The cleaving route to the crystal–melt interfacial free energy

1. Premises and definition of γ

The interfacial free energy γ between a crystal and its melt can be obtained from the reversible work that turns a bulk crystal and a bulk liquid into a single system containing two interfaces. We consider a classical one-component system with potential energy U at temperature T, write β = 1/(k_B T), and count work done on the system as positive. The premises are the following.

(a) Coexistence. The crystal (s) and the liquid (l) have the same temperature T, pressure P and chemical potential μ. The stress in the crystal is hydrostatic.

(b) Geometry. Each phase fills a periodic box of fixed cross-section A normal to the z axis. The crystal has N_s particles in 0 < z < L_s, with the face of interest normal to z. The liquid has N_l particles in L_s < z < L_s + L_l. The volumes V_s = AL_s and V_l = AL_l are fixed, and N = N_s + N_l. A symmetry operation of the crystal reverses z, so that its two faces are equivalent.

(c) Reversibility. Every state along the path is in canonical equilibrium within the set of configurations that have crystal in the first region and liquid in the second, apart from boundary zones of bounded thickness. The lattice planes are held in register with the box. The conditions defining this set do not change during a step. All averages that appear are finite, and derivatives may be taken under the integral sign.

(d) Large system. Interactions have a finite range, and the disturbance caused by a surface or an interface decays over a distance independent of the slab thicknesses, which are both of order L. We let A → ∞ first and L → ∞ afterwards. Free-energy terms of order k_B T ln N or of order A/L then vanish on division by A.

To define γ, take a periodic system with one crystal slab and one liquid slab, and hence two interfaces. Place a Gibbs dividing surface in each interface and imagine the bulk phases continued unchanged up to these surfaces. The amounts by which the actual Helmholtz free energy and particle number exceed those of this reference system are the excesses F_ex and N_ex. The interfacial free energy is the excess grand potential per unit area of interface:

2γA = F_ex − μN_ex.   (1)

This definition is independent of where the dividing surfaces lie. Let f and ρ denote the free energy and the particle number per unit volume of a bulk phase. Moving one dividing surface a distance δz into the liquid changes F_ex by −A δz (f_s − f_l) and N_ex by −A δz (ρ_s − ρ_l). The right side of (1) therefore changes by

−A δz [(f_s − μρ_s) − (f_l − μρ_l)].

The Euler relation F = μN − PV gives f − μρ = −P in each phase, so the bracket is zero by premise (a).

2. Cancellation of the bulk terms

The initial state consists of the two separate boxes, with free energy

F_init = F_s(N_s, V_s) + F_l(N_l, V_l).

The final state is one periodic box with the same total volume and particle number, containing two interfaces. The interfaces may take up or release particles, and some material may freeze or melt. The bulk parts of the final state thus differ from the initial boxes by amounts δN and δV:

F_fin = F_s(N_s + δN_s, V_s + δV_s) + F_l(N_l + δN_l, V_l + δV_l) + F_ex.

Conservation of volume and of particles requires

δV_s + δV_l = 0,   δN_s + δN_l + N_ex = 0.   (2)

By premises (c) and (d), all these changes are of order A. Expand the bulk free energies using ∂F/∂N = μ and ∂F/∂V = −P. The second derivatives of an extensive free energy with respect to extensive variables are of order 1/(AL), so the second-order terms are of order A²/(AL) = A/L. Keeping the two chemical potentials distinct for the moment, we have

F_fin − F_init = μ_s δN_s + μ_l δN_l − P(δV_s + δV_l) + F_ex + O(A/L).

With (2), the pressure term drops out and δN_l can be eliminated:

F_fin − F_init = F_ex − μ_l N_ex + (μ_s − μ_l) δN_s + O(A/L).   (3)

Away from coexistence, each particle added to the bulk crystal contributes μ_s − μ_l to this difference. At coexistence that term is zero, and (1) gives

F_fin − F_init = 2γA + O(A/L).   (4)

The bulk terms cancel because the phases share P and μ. The amount of each phase need not be the same before and after.

3. Reversible work along a path

Let the potential energy depend on a parameter λ that runs from 0 to 1, and let r stand for all the coordinates. The partition function and the free energy are

Z(λ) = C ∫ exp[−βU(r; λ)] dr,   F(λ) = −k_B T ln Z(λ).

The constant C contains the momentum integrals and the factorials for identical particles, and is independent of λ. By premise (c) the domain of integration is also independent of λ, so differentiation produces no boundary term:

dF/dλ = ∫ (∂U/∂λ) exp(−βU) dr / ∫ exp(−βU) dr = ⟨∂U/∂λ⟩_λ.

Here ⟨…⟩_λ is the canonical average at the given λ. Integration gives the reversible work of the step,

W = F(1) − F(0) = ∫₀¹ ⟨∂U/∂λ⟩_λ dλ.   (5)

A step may instead be driven by walls whose position ζ moves from ζ₀ to ζ₁. Put ζ = ζ₀ + λ(ζ₁ − ζ₀). The chain rule turns (5) into

W = −∫ X(ζ) dζ,   X(ζ) = −⟨∂U/∂ζ⟩_ζ,   (6)

with the integral taken from ζ₀ to ζ₁. The quantity X is the mean force that the particles exert on the walls in the direction of increasing ζ. A wall advanced against a repulsive force therefore does positive work. If several walls move together, X is the sum of the forces on them, each taken along the direction in which that wall moves as ζ increases.

4. The four steps

Choose the cleaving plane of each box to be its periodic boundary normal to z. Introduce external cleaving potentials Φ_s(λ) and Φ_l(λ) that act on the particles near these planes. They vanish at λ = 0. At λ = 1 they form barriers whose Boltzmann factor on the plane is taken to be zero, so that no particle crosses. Let U_s and U_l be the interaction energies of the two boxes, each with its own periodic connections.

Step 1: cleave the crystal. The energy is U_s + Φ_s(λ), and (5) gives

W₁ = ∫₀¹ ⟨∂Φ_s/∂λ⟩_λ dλ,   (7)

with the average taken in the crystal box.

Step 2: cleave the liquid. The energy is U_l + Φ_l(λ), and

W₂ = ∫₀¹ ⟨∂Φ_l/∂λ⟩_λ dλ,   (8)

with the average taken in the liquid box.

Step 3: swap the periodic connections. Each slab now has two faces, which still interact with each other through the periodic boundary. Call this interaction energy U_sep = U_s + U_l. Let U_join be the interaction energy of the same coordinates in one box of period L_s + L_l. In that box the upper face of the crystal meets the lower face of the liquid, and the upper face of the liquid meets the lower face of the crystal. Since the barriers keep every particle in its own region, U_sep and U_join are functions on the same configuration space, and we may interpolate between them:

U(λ) = (1 − λ)U_sep + λU_join + Φ_s(1) + Φ_l(1).

The cleaving potentials are constant during this step, so

W₃ = ∫₀¹ ⟨U_join − U_sep⟩_λ dλ.   (9)

For pair interactions, every pair that does not interact across a cleaving plane appears in both energies and cancels. The integrand is then the mean crystal–liquid energy across the two new contacts, minus the mean crystal–crystal and liquid–liquid energies across the two old ones.

Step 4: remove the cleaving potentials. Write Φ = Φ_s + Φ_l. The energy is U_join + Φ(1 − λ). In terms of the remaining strength ν = 1 − λ,

W₄ = −∫₀¹ ⟨∂Φ/∂ν⟩_ν dν,   (10)

with the average taken in the joined box. The averages in (7) and (8) belong to different ensembles from this one, so W₄ need not cancel W₁ + W₂. If the cleaving potentials are produced by moving walls, (6) replaces (7), (8) and (10).

5. Adding the steps

Each step starts from the potential energy at which the previous one ended, but the counting of particles changes between steps 3 and 4. Through step 3 the populations of the two regions are fixed, and C contains 1/(N_s! N_l!). In step 4 particles can pass between the regions as the barriers fall, and C contains 1/N!.

At the start of step 4, sort the configurations by the number n of particles in the first region. There are N!/[n!(N − n)!] ways to choose these particles, and all give the same integral. Hence Z = Σ_n Z_n, where Z_n carries the factor 1/[n!(N − n)!]. The term with n = N_s is the partition function at the end of step 3.

The sum has at most N + 1 positive terms, so its logarithm exceeds that of its largest term by at most ln(N + 1). The largest term is the one for which the two regions have equal chemical potentials. The cleaved surfaces take up a number of particles of order A, which shifts these potentials from their common value by amounts of order 1/L. A transfer of order A particles restores their equality and changes the free energy by a term of order A/L. By premise (d), neither this term nor the logarithm contributes per unit area.

The four free-energy differences therefore telescope:

W₁ + W₂ + W₃ + W₄ = F_fin − F_init + O(A/L) + O(k_B T ln N).

Combining this with (4) and taking the limit of premise (d) gives the cleaving formula

γ = ½(W₁ + W₂ + W₃ + W₄)/A.   (11)

The work is shared between two interfaces: two cuts expose four faces, which join in pairs. The end states contain no cleaving potential, so the sum is the same for every choice of Φ that satisfies the premises, although the separate works depend on that choice. If the four works are estimated independently, with standard errors σ₁ to σ₄, their variances add, and

σ_γ = ½[√(σ₁² + σ₂² + σ₃² + σ₄²)]/A.   (12)

6. A layer model solved along the path

To carry out the four integrals in closed form, divide the system into layers of thickness d parallel to the interface. Give layer i an order parameter η_i, equal to 1 in the bulk crystal and 0 in the bulk liquid. Take the effective energy at the coexistence temperature to be U = Ae, with

e = Σ_i (ε/2) min[η_i², (η_i − 1)²] + Σ_bonds (c/2)(η_i − η_j)².   (13)

The bonds join neighbouring layers, and ε and c are positive energies per unit area. The equal depths of the two wells express coexistence. Premise (c) becomes η > 1/2 in the crystal slab and η < 1/2 in the liquid slab. Within this region e is a strictly convex quadratic function.

As A → ∞ the weight exp(−βAe) concentrates at the minimum of e. By Laplace's method, F/A tends to the minimum value, and each average tends to its value at the minimum. Both bulk phases have e = 0, so γ is the energy per unit area of one interface.

First eliminate the interior layers. If the outermost layer of a semi-infinite slab is displaced by u from its well, the minimum energy of the slab is quadratic in u. Write it as Ku²/2. Removing that layer leaves an identical slab, whose outermost displacement we call v, so

Ku²/2 = εu²/2 + min over v of [c(u − v)²/2 + Kv²/2].

The minimum lies at v = cu/(c + K). It gives K = ε + cK/(c + K), or K² = ε(K + c), whose positive root is

K = ε/2 + √(ε²/4 + εc).   (14)

As the cleaving potential, apply (λh/2)(η − 1/2)² per unit area to each of the four layers next to the cleaving planes. The variables belong to fixed layers, so nothing crosses a plane and a finite positive strength h suffices.

The minimum of e is unique and therefore shares the reflection symmetry of the slabs. The two boundary layers of the crystal have a common value x, and those of the liquid a common value y. The old periodic bonds join equal values and contribute nothing. What remains is

e = K(x − 1)² + Ky² + h_s(x − 1/2)² + h_l(y − 1/2)² + g(x − y)²,   (15)

where h_s and h_l are the current cleaving strengths and g is the current strength of each of the two crystal–liquid bonds.

In step 1, h_s = λh and h_l = g = 0. Minimising (15) gives x − 1/2 = K/[2(K + λh)], and ∂e/∂λ = h(x − 1/2)². Step 2 is the same with 1/2 − y in place of x − 1/2. Thus

W₁/A = W₂/A = ∫₀¹ hK²/[4(K + λh)²] dλ = Kh/[4(K + h)].   (16)

In steps 3 and 4 the two cleaving strengths have a common value t. With S = x + y − 1 and D = x − y, equation (15) becomes

e = (K + t)S²/2 + K(D − 1)²/2 + tD²/2 + gD².

Its minimum is at S = 0 and D = K/(K + t + 2g). Since D is positive, x > 1/2 > y, as in the first two steps, and premise (c) is respected along the whole path.

In step 3, t = h and g = λc, so ∂e/∂λ = cD² and

W₃/A = ∫₀¹ cK²/(K + h + 2λc)² dλ = cK²/[(K + h)(K + h + 2c)].   (17)

In step 4, g = c and t = νh, with ν falling from 1 to 0. Here ∂e/∂ν = hD²/2, and

W₄/A = −∫₀¹ hK²/[2(K + 2c + νh)²] dν = −hK²/[2(K + 2c)(K + h + 2c)].   (18)

Partial fractions show how h disappears from the sum:

(W₁ + W₂)/A = (K²/2)[1/K − 1/(K + h)],
W₃/A = (K²/2)[1/(K + h) − 1/(K + h + 2c)],
W₄/A = (K²/2)[1/(K + h + 2c) − 1/(K + 2c)].

The total is Kc/(K + 2c). The relation K² = ε(K + c) implies (K + 2c)²/K² = 1 + 4c/ε, so (11) yields

γ = Kc/[2(K + 2c)] = (c/2)√[ε/(ε + 4c)].   (19)

The final state can also be evaluated directly. Setting t = 0 and g = c gives D = K/(K + 2c) and a minimum energy e = Kc/(K + 2c). This equals 2γ, in agreement with the cleaving route.

7. Numerical illustration: two faces of a model semiconductor

Apply the layer model to a diamond-cubic semiconductor crystal in contact with its melt, with an assumed lattice constant a = 0.54 nm. For the (111) face a layer is one atomic bilayer, with d = a/√3. For the (100) face it is one atomic plane, with d = a/4. The inversion symmetry of the lattice makes the two faces of each slab equivalent.

Set ε = bd and c = κ/d. Equation (13) is then the layer-by-layer form of an energy density with well curvature b and gradient term (κ/2)(dη/dz)². For both faces we assume b = 1.0 × 10¹⁰ J/m³, κ = 4.0 × 10⁻¹⁰ J/m and a cleaving strength h = 10 J/m². All results below are those of this model. Equations (14), (16), (17), (18) and (11) give:

Quantity          (111)     (100)
d (nm)            0.312     0.135
ε (J/m²)          3.118     1.350
c (J/m²)          1.283     2.963
K (J/m²)          4.095     2.786
W₁/A (J/m²)       0.726     0.545
W₂/A (J/m²)       0.726     0.545
W₃/A (J/m²)       0.092     0.096
W₄/A (J/m²)       -0.755    -0.238
γ (J/m²)          0.394     0.474

Substituting for ε and c in (19) gives

γ = √(bκ) / [4√(1 + bd²/(4κ))],

which reproduces the last row without reference to h. It decreases with increasing d, so the (111) face, with its thicker layers, has the lower interfacial free energy.

The separate works change greatly with the cleaving strength h, while their sum stays at 2γ = 0.789 J/m², as the plot shows for the (111) face with ε = 3.118 J/m² and c = 1.283 J/m² held fixed. For weak cleaving, nearly all the work is done in swapping the connections. For strong cleaving W₃ tends to zero, and 2γA is the difference between the work of cleaving the two boxes and the work recovered on removing the potentials.

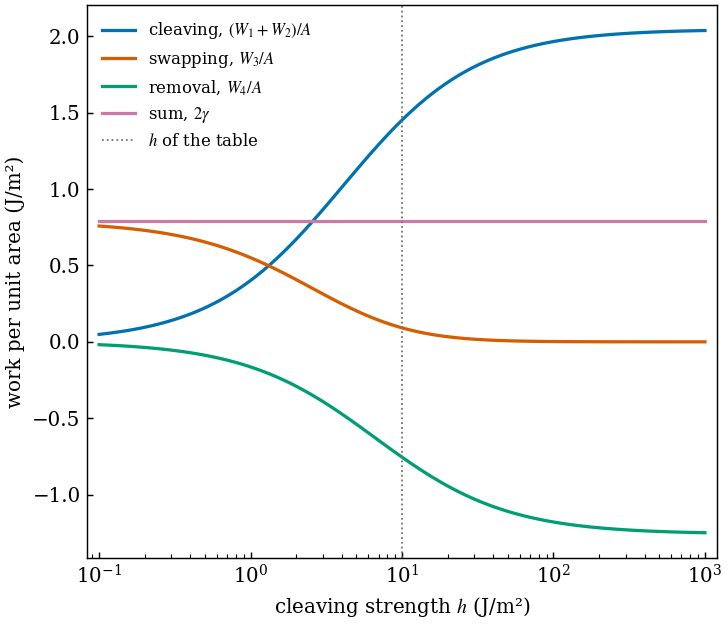

Suppose finally that each of the four works is estimated independently, with an assumed relative standard error of 1 %. Equation (12) gives σ_γ = 0.0064 J/m² for (111) and 0.0041 J/m² for (100). For (111) this is 1.6 % of γ, more than the relative error of any single step, because the negative W₄ cancels part of the other three works. With independent estimates for the two faces, the anisotropy of the model is γ(100) − γ(111) = 0.079 J/m², with a standard error of 0.008 J/m².